The slip floor of HBr on a magnesium hydroxide bed: what moves it, and which way

A dry bed removes HBr from humid nitrogen by the reaction

Mg(OH)₂(s) + 2 HBr(g) = MgBr₂(s) + 2 H₂O(g).

The water made by the reaction, together with the water brought by the nitrogen, drives the reverse reaction. The outlet HBr therefore has a floor. The task here is to predict how that floor responds when one operating condition is changed.

Premises and floor formula

The gases are ideal, all water stays vapour, and the bed has one temperature and one total pressure. The hydroxide and the bromide are separate pure solids, each with activity 1. No other reaction takes place, and hydroxide remains in the bed.

Let w and x be the partial pressures of water and HBr at the inlet, y the partial pressure of HBr at the outlet, and v that of water at the outlet. The standard Gibbs energy ΔG⁰ refers to the reaction as written, that is, to two moles of HBr. Then K = exp(−ΔG⁰/RT), and equilibrium requires

K = (v/p⁰)² / (y/p⁰)² = (v/y)².

The standard pressure p⁰ cancels because two moles of gas stand on each side. With s = √K, the floor is

y = v/s.

The pressure v belongs to the outlet. Each HBr removed yields one H₂O, so v = w + x − y. Inserting this and solving for y gives the floor in terms of the feed:

y = (w + x)/(1 + s).

If the local HBr pressure is above v/s, the reaction quotient is below K and the bed takes up HBr. If it is below v/s and bromide is present, the reaction runs backward and the bed gives off HBr. If it is below v/s and no bromide is present, HBr passes unchanged. A feed with x > w/s thus reacts down to the floor and no further.

The question

The reference feed is at 300 K and a total pressure of 100 kPa, with w = 1000 Pa and x = 500 Pa. The thermodynamic values are those of a model bed: an assumed reaction enthalpy ΔH⁰ = −10 kJ/mol and an assumed reaction entropy ΔS⁰ = 35 J/(mol K), both taken as independent of temperature. All results below are results of this model.

What happens to the outlet HBr if, each time starting from the reference,

1. the bed is made twice as long,
2. the water pressure in the feed is doubled,
3. the nitrogen is dried completely,
4. the bed is heated to 350 K at unchanged feed pressures,
5. the total pressure is doubled at unchanged feed composition,
6. an equal flow of nitrogen is added before the bed, either dry or as humid as the feed, at unchanged total pressure,
7. the HBr is switched off while humid nitrogen continues to flow through the partly converted bed?

In cases 2 to 7 the contact is long enough for the outlet to reach equilibrium.

Prediction by reasoning

The formula has two parts. The numerator w + x counts every molecule that leaves the bed as either water or HBr. The denominator 1 + s divides this sum between the two. Feed changes act on the numerator, and temperature acts on the denominator. In the reference feed, water supplies 2/3 of the numerator and HBr supplies 1/3.

1. Longer bed. Length does not appear in the formula, so the floor stays where it is. If the shorter bed has not reached equilibrium, its outlet lies above the floor, and added length can remove that excess and nothing more.

2. Wetter feed. Water drives the reverse reaction, so the floor rises. Doubling w doubles 2/3 of the numerator. The floor rises by 2/3, not by a factor of 2.

3. Dry nitrogen. The floor falls but does not vanish, because the reaction makes its own water. The HBr share of the numerator remains, so 1/3 of the reference floor is left.

4. Hotter bed. The forward reaction releases heat. By Le Chatelier's principle, heating favours the reverse reaction, so s falls and the floor rises. The size follows from the van 't Hoff equation. Since s is the square root of K, half the reaction enthalpy enters:

d ln s/dT = ΔH⁰/(2RT²).

For the floor itself this gives

d ln y/dT = −[s/(1 + s)] · ΔH⁰/(2RT²).

At the reference temperature the slope is 0.66 percent per kelvin. Extended in a straight line over the temperature step, it predicts a rise of 33 percent.

5. Higher total pressure. Both feed pressures double, so y doubles as a partial pressure. The mole fraction y/P stays the same. Compression favours neither side of a reaction with equal numbers of gas molecules.

6. Dilution. Dry nitrogen halves both w and x, so y halves. The total flow has doubled, however, and the molar flow of HBr leaving the bed is unchanged. Humid nitrogen halves x but leaves w as it was. The numerator loses half of its HBr share, which is 1/6 of the total, and y falls to 5/6. Multiplied by the doubled flow, the HBr release rises to 5/3 of its reference value. The outlet concentration and the released amount move in opposite directions.

7. HBr off. The outlet does not go to zero. Humid nitrogen without HBr lies below the floor, so it reacts with the stored bromide and picks up HBr. The water share of the numerator remains, and the outlet settles at 2/3 of the reference floor while bromide lasts.

Check by calculation

Reference. With ΔG⁰ = ΔH⁰ − TΔS⁰, the model gives ΔG⁰ = −20.5 kJ/mol, K = 3710 and s = 60.9. The condition x > w/s is met, since w/s = 16.4 Pa. The floor is

y = (w + x)/(1 + s) = 24.2 Pa,

or 242 parts per million by mole. The outlet water is v = 1480 Pa, and v/s returns the same y. Using the inlet water w in place of v would give 16.4 Pa, which is too low because it leaves out the water made in the bed.

1. Longer bed. A rate law is needed to follow the approach to the floor. Assume that the net uptake is proportional to the distance from equilibrium, y − v/s. Let n be the bed length in transfer units, defined by

dy/dn = −[y − (w + x − y)/s].

Write y∞ for the floor (w + x)/(1 + s). With y = x at n = 0, the solution is

y(n) = y∞ + (x − y∞) exp[−(1 + 1/s)n].

For an assumed reference length of 5 transfer units the outlet is 27.18 Pa. Twice the length gives 24.25 Pa, against a floor of 24.23 Pa. The exponential tends to zero as n grows, so no length brings the outlet below y∞.

2. Wetter feed. The numerator becomes 2w + x, and the floor is 40.4 Pa. This is 1.67 times the reference, as predicted.

3. Dry nitrogen. The numerator becomes x, and the floor is 8.08 Pa. Formally setting p(H₂O) to zero in y = v/s because the feed is dry would give zero; the outlet water in this case is 492 Pa.

4. Hotter bed. At 350 K, s = 45.7 and the floor is 32.1 Pa, a rise of 32.4 percent. The sign deserves a second look, because ΔG⁰ changes from −20.5 to −22.2 kJ/mol. It becomes more negative, and yet K falls. The exponent of K contains ΔG⁰/T = ΔH⁰/T − ΔS⁰. The entropy term in this ratio does not depend on temperature, so the sign of ΔH⁰ decides the direction.

5. Higher total pressure. The floor is 48.5 Pa. Divided by the doubled total pressure, this is 242 parts per million, the reference value.

6. Dilution. Dry nitrogen gives a floor of 12.1 Pa, and humid nitrogen gives 20.2 Pa. The molar flow of HBr at the outlet is the total molar flow times y/P. Relative to the reference it is 1 with dry nitrogen and 1.67 with humid nitrogen.

7. HBr off. The gas starts with water pressure w and no HBr. Each HBr released consumes one H₂O, so v = w − y, and y = v/s gives

y = w/(1 + s) = 16.2 Pa.

The duration of this release follows from a bromine balance. At equal total molar flow, the bed stores HBr in proportion to x − y∞ during loading and returns it in proportion to w/(1 + s) during the purge. Returning the bromide stored in one hour of loading takes

(x − y∞)(1 + s)/w = 29.5 hours

of humid purge, provided the outlet stays at equilibrium until the bromide is used up.

The feed water pressure w is varied in the plot of the equilibrium outlet pressure y, with x fixed at 500 Pa for the bed at 300 K and at 350 K, and at zero for the purge at 300 K, while bromide lasts. All three lines rise with w, but only the purge line starts from zero; with HBr in the feed, a floor remains even in dry nitrogen. Heating makes the line steeper and raises the floor at every water pressure shown.

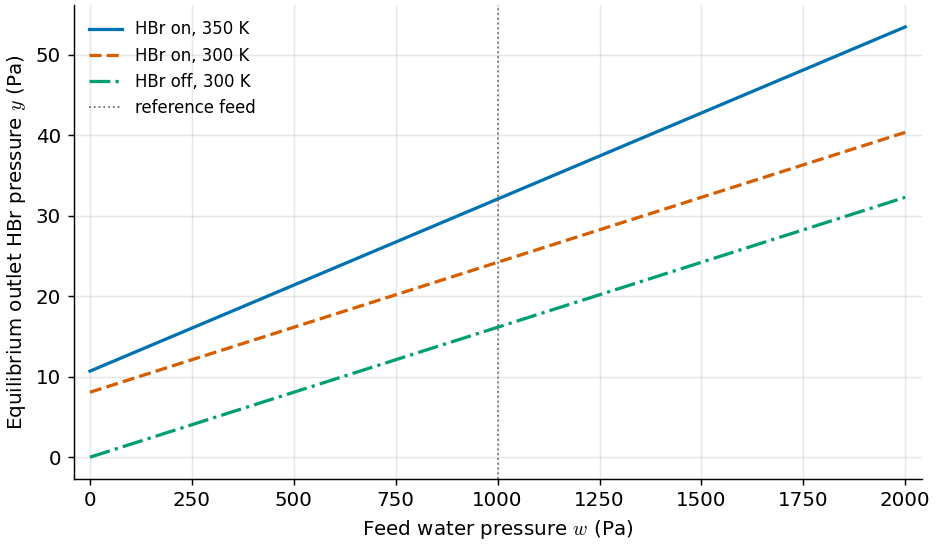

Summary of the responses

Outlet floor relative to the reference, as a ratio of partial pressures:

Twice the bed length: 1
Twice the feed water: 1.67
Dry nitrogen: 0.333
Bed at 350 K: 1.32
Twice the total pressure: 2
Equal flow of dry nitrogen added: 0.500
Equal flow of humid nitrogen added: 0.833
HBr off, humid nitrogen on: 0.667

Among these changes, drying the nitrogen lowers the floor most. It lowers the released amount of HBr by the same factor, because the total flow is unchanged. Dilution with dry nitrogen lowers the concentration and leaves the released amount as it was.